\section*{One-dimensional swelling of a bonded crosslinked underlayer}

\subsection*{System, conventions, result}

A crosslinked polymer layer is bonded to a rigid wafer and covered by pure solvent. The model stands for a crosslinked PMMA release layer in anisole. All its material parameters are assumed, so the numbers below are the model's and not measured properties of this pair.

Conventions:
\begin{itemize}
\item The dry, stress-free, isotropic network is the reference state. Its volume is $V_0$, its thickness $h_0$.
\item $n$ is the number of elastically effective strands per \emph{dry} volume; $v_1$ is the volume of one solvent molecule; $\chi$ is the Flory interaction parameter, taken as independent of composition.
\item $\lambda_x,\lambda_y,\lambda_z$ are stretches from the dry state, with $z$ normal to the wafer. The volume ratio is $J=\lambda_x\lambda_y\lambda_z$. Volumes add on mixing, so the polymer volume fraction is $\phi=1/J$.
\item Stress is positive in tension and is counted relative to the pressure of the outer solvent.
\end{itemize}

Abbreviations:
\begin{equation}
\nu=n v_1,\qquad a=\tfrac12-\chi>0,\qquad s=\frac{a}{\nu}.
\end{equation}

The bond to the wafer fixes $\lambda_x=\lambda_y=1$. The layer is taken as laterally uniform, so $J=\lambda_z\equiv\lambda$: the thickness ratio equals the volume ratio. A free gel has $\lambda_x=\lambda_y=\lambda_z=J^{1/3}$.

Claim, for $\nu\to0$ at fixed $\chi<1/2$:
\begin{equation}
\lambda_{\rm film}\simeq s^{1/3},\qquad J_{\rm free}\simeq s^{3/5}.
\label{claim}
\end{equation}

\subsection*{Route A: minimum of the free energy}

\paragraph{A1. Strand entropy.}
A Gaussian strand with mean square end-to-end distance $r_0^2$ has the end-to-end distribution
\begin{equation}
P(\mathbf R)\propto\exp\!\left(-\frac{3R^2}{2r_0^2}\right),\qquad
S(\mathbf R)={\rm const}-\frac{3k_BR^2}{2r_0^2}.
\end{equation}
In the dry state each component has mean square $r_0^2/3$. Affine deformation multiplies component $i$ by $\lambda_i$. The mean entropy change per strand is therefore
\begin{equation}
\Delta S=-\frac{k_B}{2}\left(\lambda_x^2+\lambda_y^2+\lambda_z^2-3\right).
\end{equation}
The entropy of distributing the junctions over the swollen volume is represented by a further term $+k_B b\ln J$ per strand, with a constant $0\le b\le1$. The value of $b$ stays open, and the limit will turn out not to depend on it.

\paragraph{A2. Mixing.}
Flory--Huggins theory applies to a mean-field lattice mixture. For $N_1$ solvent molecules and one macroscopic network, the translational term of the polymer vanishes per unit volume, and
\begin{equation}
\frac{\Delta F_{\rm mix}}{k_BT}=N_1\ln(1-\phi)+\chi N_1\phi .
\end{equation}
Per dry volume the gel holds $N_1/V_0=(J-1)/v_1$ solvent molecules. With $\phi=1/J$ the total free energy per dry volume, relative to dry network plus pure solvent, is
\begin{align}
\frac{W}{k_BT}={}&n\left[\frac{\lambda_x^2+\lambda_y^2+\lambda_z^2-3}{2}-b\ln J\right]\nonumber\\
&+\frac1{v_1}\left[(J-1)\ln\!\left(1-\frac1J\right)+\chi\left(1-\frac1J\right)\right].
\label{W}
\end{align}
At fixed temperature and outer pressure, with free exchange of solvent, equilibrium is the minimum of $W$ over the stretches that the boundary permits.

\paragraph{A3. Derivative of the mixing term.}
By the product rule,
\begin{equation}
\frac{d}{dJ}\left[(J-1)\ln\!\left(1-\frac1J\right)\right]
=\ln\!\left(1-\frac1J\right)+\frac{J-1}{J^2}\,\frac{J}{J-1}
=\ln\!\left(1-\frac1J\right)+\frac1J .
\end{equation}
The contact term contributes $\chi/J^2$.

\paragraph{A4. Film.}
Set $\lambda_x=\lambda_y=1$ and $\lambda_z=J=\lambda$. Then $dW/d\lambda=0$ gives
\begin{equation}
\nu\left(\lambda-\frac b\lambda\right)+\ln\!\left(1-\frac1\lambda\right)+\frac1\lambda+\frac{\chi}{\lambda^2}=0.
\label{fullfilm}
\end{equation}
For $\lambda>1$ the logarithm has the convergent series $-\sum_{k\ge1}1/(k\lambda^k)$. Its first term cancels $1/\lambda$. Multiplication by $\lambda^2$ yields
\begin{equation}
\nu(\lambda^3-b\lambda)=a+G(\lambda),\qquad
G(\lambda)=\frac1{3\lambda}+\frac1{4\lambda^2}+\dots=\sum_{k\ge3}\frac{1}{k\lambda^{k-2}} .
\label{filmG}
\end{equation}

\emph{One root, and it is a minimum.} The left side has derivative $\nu(3\lambda^2-b)>0$. It rises from $\nu(1-b)$ at $\lambda=1$ without bound. The right side falls from infinity at $\lambda\to1^+$ to $a$ at $\lambda\to\infty$. They cross once. Since
\begin{equation}
\frac{dW}{d\lambda}=\frac{k_BT}{v_1\lambda^2}\left[\nu(\lambda^3-b\lambda)-a-G(\lambda)\right],
\end{equation}
$W$ falls below the crossing and rises above it.

\emph{Limit.} From \eqref{filmG}, $\nu\lambda^3=a+G+\nu b\lambda>a$, hence
\begin{equation}
\lambda>s^{1/3}.
\label{bound}
\end{equation}
As $\nu\to0$ at fixed $a>0$, $s\to\infty$ and so $\lambda\to\infty$. Then $G\to0$ and $b/\lambda^2\to0$, and
\begin{equation}
\nu\lambda^3=\frac{a+G(\lambda)}{1-b/\lambda^2}\longrightarrow a
\quad\Longrightarrow\quad
\boxed{\lambda_{\rm film}\simeq\left[\frac{1/2-\chi}{n v_1}\right]^{1/3}}
\end{equation}

\paragraph{A5. Free gel.}
Now the sum of squared stretches is $3J^{2/3}$. Half of it has the derivative $J^{-1/3}$. The condition $dW/dJ=0$, multiplied by $v_1J^2/k_BT$, reads
\begin{equation}
\nu(J^{5/3}-bJ)=a+G(J).
\label{freeG}
\end{equation}
The left side again rises for $J>1$, because $\tfrac53J^{2/3}>b$. The argument of A4 carries over: there is one root, it is a minimum, it satisfies $J>s^{3/5}$, and
\begin{equation}
\nu J^{5/3}\longrightarrow a
\quad\Longrightarrow\quad
\boxed{J_{\rm free}\simeq\left[\frac{1/2-\chi}{n v_1}\right]^{3/5}}
\end{equation}

\paragraph{A6. First corrections.}
Write $\lambda_0=s^{1/3}$. Division of \eqref{filmG} by $\nu$ gives
\begin{equation}
\lambda^3=\lambda_0^3\left[1+\frac1{3a\lambda}+O(\lambda^{-2})\right]
\quad\Longrightarrow\quad
\lambda=\lambda_0+\frac1{9a}+O(\lambda_0^{-1}).
\label{corr}
\end{equation}
The leading correction to the film is a constant offset from three-body mixing, and $b$ enters one order later. Relative to $\lambda_0$ this offset is $1/(9a\lambda_0)$.

For the free gel write $J_0=s^{3/5}$. In \eqref{freeG} the term $\nu bJ$ relative to $a$ is $bJ/s\simeq bJ_0^{-2/3}$, so
\begin{equation}
J=J_0\left[1+\frac35\left(bJ_0^{-2/3}+\frac1{3aJ_0}\right)+O(J_0^{-4/3})\right].
\end{equation}
For $b>0$ the junction term leads here as $\nu\to0$ at fixed $a$.

\paragraph{A7. Why $\chi<1/2$.}
At $\chi=1/2$, $a=0$ and the leading term of the right side of \eqref{filmG} is $1/(3\lambda)$. The film then obeys
\begin{equation}
\nu\lambda^3\simeq\frac1{3\lambda}\quad\Longrightarrow\quad\lambda\simeq(3\nu)^{-1/4}.
\end{equation}
The exponent changes from $1/3$ to $1/4$. The one-third law holds if $a$ stays fixed and positive while $\nu\to0$.

\paragraph{A8. Numbers for the model layer.}
Assumed parameters: $n=$ 0.005 nm$^{-3}$, $v_1=$ 0.2 nm$^3$, $\chi=$ 0.3, $b=$ 0.5. Dry thickness: 50 nm. Then $\nu=$ 0.00100 and $s=$ 200.
\begin{itemize}
\item Limiting law: $\lambda_0=$ 5.85, swollen thickness 292 nm.
\item Offset included: $\lambda_0+1/(9a)=$ 6.40.
\item Root of \eqref{fullfilm}: $\lambda=$ 6.40, swollen thickness 320 nm.
\item Free gel: $J_0=$ 24.0 from the limiting law, $J=$ 25.9 from \eqref{freeG}.
\end{itemize}
Lower strand densities at the same $a$ and $b$ show the approach to the limit:

\begin{center}
\begin{tabular}{lllll}
$\nu$ & $s^{1/3}$ & film root$/s^{1/3}$ & $s^{3/5}$ & free root$/s^{3/5}$\\
\hline
0.00100 & 5.85 & 1.0945 & 24.0 & 1.0767\\
1.00 × 10⁻⁵ & 27.1 & 1.0204 & 381 & 1.0083\\
1.00 × 10⁻⁷ & 126 & 1.0044 & 6030 & 1.0011
\end{tabular}
\end{center}
Both ratios stay above 1, as the bounds demand, and fall towards 1 down the table.

The full roots of \eqref{fullfilm} and \eqref{freeG} are compared with their limiting laws in the figure, as functions of the strand density $n$ at fixed $\chi=$ 0.3, $v_1=$ 0.2 nm$^3$ and $b=$ 0.5. In both geometries the root lies above the law, and the relative gap narrows towards low $n$. The free gel follows the steeper law and takes up more solvent than the film throughout the range.

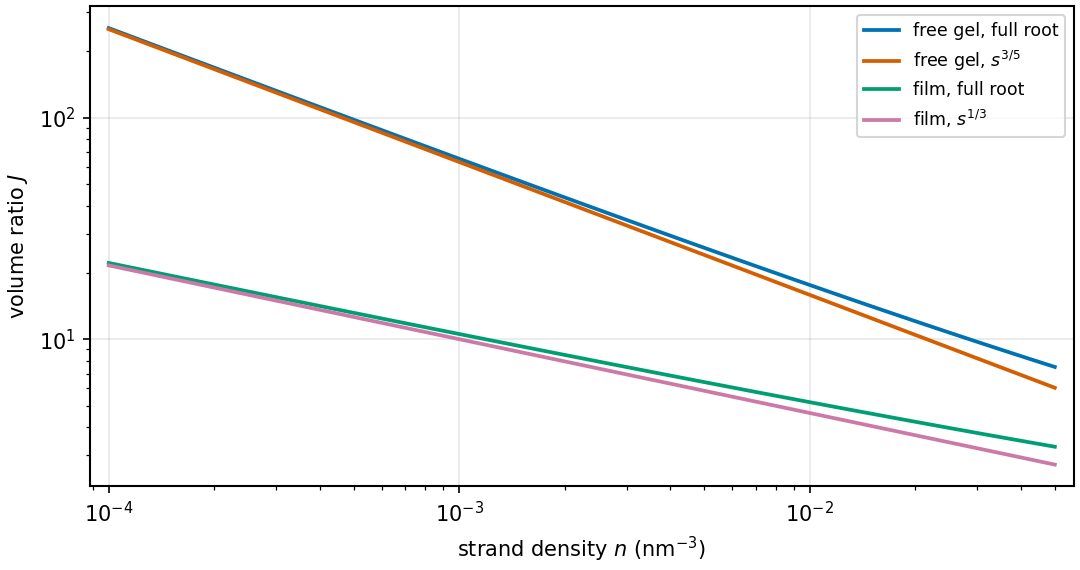

\paragraph{A9. Inverse use.}
Equation \eqref{fullfilm} is linear in $\nu$. A known thickness ratio therefore fixes the strand density in closed form:
\begin{equation}
n=-\frac{\lambda^2\ln(1-1/\lambda)+\lambda+\chi}{v_1(\lambda^3-b\lambda)} .
\end{equation}
The limiting law gives $n\simeq a/(v_1\lambda^3)$ instead. By \eqref{bound} this is too small. For the model film it returns 0.763 of the true strand density.

\subsection*{Route B: balance of forces on a plane}

This route does not use \eqref{W}. It counts the forces that act across a plane inside the swollen gel. Stretched strands pull the two sides together; segment repulsion pushes them apart.

\paragraph{B1. Tension of the strands.}
Holding the ends of a Gaussian strand at separation $\mathbf R$ takes the mean force
\begin{equation}
\mathbf f=-k_BT\,\nabla_{\mathbf R}\ln P(\mathbf R)=\frac{3k_BT}{r_0^2}\,\mathbf R .
\end{equation}
Take a plane normal to $z$. The swollen gel has $n/J$ strands per volume. A strand of vertical extent $|R_z|$ has its ends on opposite sides of the plane if its lower end lies within $|R_z|$ below it. The number of such strands per area is $(n/J)|R_z|$. Each transmits the normal force $|f_z|$, whatever its path between the ends. Averaging over strands,
\begin{equation}
\sigma^{\rm el}_{zz}=\frac nJ\langle R_zf_z\rangle
=\frac nJ\,\frac{3k_BT}{r_0^2}\,\lambda_z^2\,\frac{r_0^2}{3}
=\frac{nk_BT\lambda_z^2}{J}.
\label{tension}
\end{equation}
The same count on planes normal to $x$ and $y$ gives $nk_BT\lambda_x^2/J$ and $nk_BT\lambda_y^2/J$.

\paragraph{B2. Repulsion of the segments.}
Divide the polymer into $N=V_0/v_1$ segments, each as large as a solvent molecule, on cells of volume $v_1$ with $z_c$ neighbours. Let $\epsilon_{pp},\epsilon_{ss},\epsilon_{ps}$ be the contact energies, with
\begin{equation}
\chi=\frac{z_c}{k_BT}\left[\epsilon_{ps}-\frac{\epsilon_{pp}+\epsilon_{ss}}2\right].
\end{equation}
Bringing two separated segments into contact replaces two polymer--solvent contacts by one polymer--polymer and one solvent--solvent contact. The energy change is
\begin{equation}
w=\epsilon_{pp}+\epsilon_{ss}-2\epsilon_{ps}=-\frac{2\chi k_BT}{z_c}.
\end{equation}

The Mayer factor of a pair is $-1$ for double occupation of a cell, $e^{-w/k_BT}-1$ for neighbouring cells, and zero otherwise. If segment positions are uncorrelated, a second segment sits in a given cell with probability $v_1/V$. There are $N^2/2$ pairs for large $N$. To second order in segment density the interaction free energy is
\begin{equation}
F_{\rm seg}=k_BT\,\frac{BN^2}{V},\qquad
B=\frac{v_1}2\left[1-z_c\left(e^{2\chi/z_c}-1\right)\right].
\end{equation}
For $z_c\to\infty$ at fixed $\chi$ the bracket tends to $1-2\chi$, so
\begin{equation}
B=v_1\left(\tfrac12-\chi\right)=v_1a .
\end{equation}
The first term is excluded volume, the second is contact attraction. They cancel at $\chi=1/2$.

The segments belong to one network and have no independent translation, so there is no ideal-gas term $Nk_BT/V$. The solvent is held at the chemical potential of the outer liquid. The volume derivative of $F_{\rm seg}$ is therefore the excess pressure over that liquid:
\begin{equation}
\Pi=-\frac{\partial F_{\rm seg}}{\partial V}=k_BT\,B\left(\frac NV\right)^2
=\frac{k_BT\,a}{v_1J^2},
\label{Pi}
\end{equation}
where $N/V=1/(v_1J)$ was used.

\paragraph{B3. Film.}
The upper surface carries no load apart from the solvent pressure. Vertical equilibrium requires $\sigma^{\rm el}_{zz}=\Pi$. With $\lambda_z=J=\lambda$, \eqref{tension} and \eqref{Pi} give
\begin{equation}
nk_BT\lambda=\frac{k_BT\,a}{v_1\lambda^2}
\quad\Longrightarrow\quad
\lambda^3=\frac{1/2-\chi}{nv_1}.
\end{equation}
This is the film law in \eqref{claim}. The balance is stable: a thicker film has more tension and less osmotic pressure, and is drawn back.

\paragraph{B4. Free gel.}
All three faces are free. With $\lambda_i^2=J^{2/3}$ the three balances coincide:
\begin{equation}
nk_BTJ^{-1/3}=\frac{k_BT\,a}{v_1J^2}
\quad\Longrightarrow\quad
J^{5/3}=\frac{1/2-\chi}{nv_1}.
\end{equation}
This is the free-gel law in \eqref{claim}.

\paragraph{B5. Origin of the two exponents.}
Osmotic pressure falls as $J^{-2}$ in both cases. Network tension per current area \emph{rises} as $J$ in the film, because the strands stretch along $z$ while the area stays fixed. In the free gel it \emph{falls} as $J^{-1/3}$, because the area grows faster than the strand force. The exponents are $1/(2+1)$ and $1/(2-1/3)$.

Elimination of $s$ links the two geometries:
\begin{equation}
\lambda_{\rm film}=J_{\rm free}^{5/9}.
\end{equation}
The linear stretch of the free gel is $s^{1/5}$. For $s>1$, $s^{1/5}<s^{1/3}<s^{3/5}$: the film thickens by a larger factor than the free gel does along any one axis, yet takes up less solvent per dry volume.

\paragraph{B6. Stress left in the plane.}
The in-plane balance is not free; the wafer supplies the missing force. With $\lambda_x=1$ and $\Pi=nk_BT\lambda$,
\begin{equation}
\sigma_{xx}=\frac{nk_BT}{\lambda}-\Pi=-nk_BT\left(\lambda-\frac1\lambda\right)<0 .
\end{equation}
The swollen film is under lateral compression. Multiplication by the swollen thickness $h_0\lambda$ gives the force per width,
\begin{equation}
h_0\lambda\,\sigma_{xx}=-nk_BTh_0(\lambda^2-1).
\end{equation}
At 300 K, with the assumed strand density and $\lambda=\lambda_0$, its magnitude is 0.0344 N/m.

Route A gives the same stress formula. There $\sigma_{ii}=(\lambda_i/J)\,\partial W/\partial\lambda_i$. The mixing and $b$ terms depend on $J$ alone and add equally to each normal stress. They drop out of
\begin{equation}
\sigma_{xx}-\sigma_{zz}=\frac{nk_BT}{J}\left(\lambda_x^2-\lambda_z^2\right),
\end{equation}
and $\sigma_{zz}=0$ at the free surface.

\subsection*{What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item Gaussian strands at all stretches reached, with ends that move affinely.
\item A dry reference state that is isotropic and stress-free; $n$ counted per dry volume.
\item Additive volumes, pure solvent outside, constant $\chi<1/2$.
\item Mean-field segment contacts: positions uncorrelated apart from the mean density.
\item For the film: perfect bonding, a rigid wafer, lateral uniformity, no load on top.
\end{itemize}
Agreement of the routes does not test these shared premises.

\paragraph{Route A alone.}
\begin{itemize}
\item The Flory--Huggins free energy at every composition from dry polymer to the swollen state.
\item A junction entropy of the form $k_Bb\ln J$ per strand, with $0\le b\le1$.
\item The limit $\nu\to0$ at fixed $a$, taken at the end. Before that step, \eqref{filmG} and \eqref{freeG} hold at any swelling within the model.
\end{itemize}

\paragraph{Route B alone.}
\begin{itemize}
\item Low segment density from the start: pair interactions are kept, triplets are dropped.
\item Many neighbours per cell, $z_c\to\infty$ at fixed $\chi$.
\item No junction entropy, which corresponds to $b=0$.
\end{itemize}
Route A shows what the first and last of these omissions cost. The terms $G$ and $b$ change the film ratio by amounts that vanish relative to $s^{1/3}$, and the free volume ratio by amounts that vanish relative to $s^{3/5}$.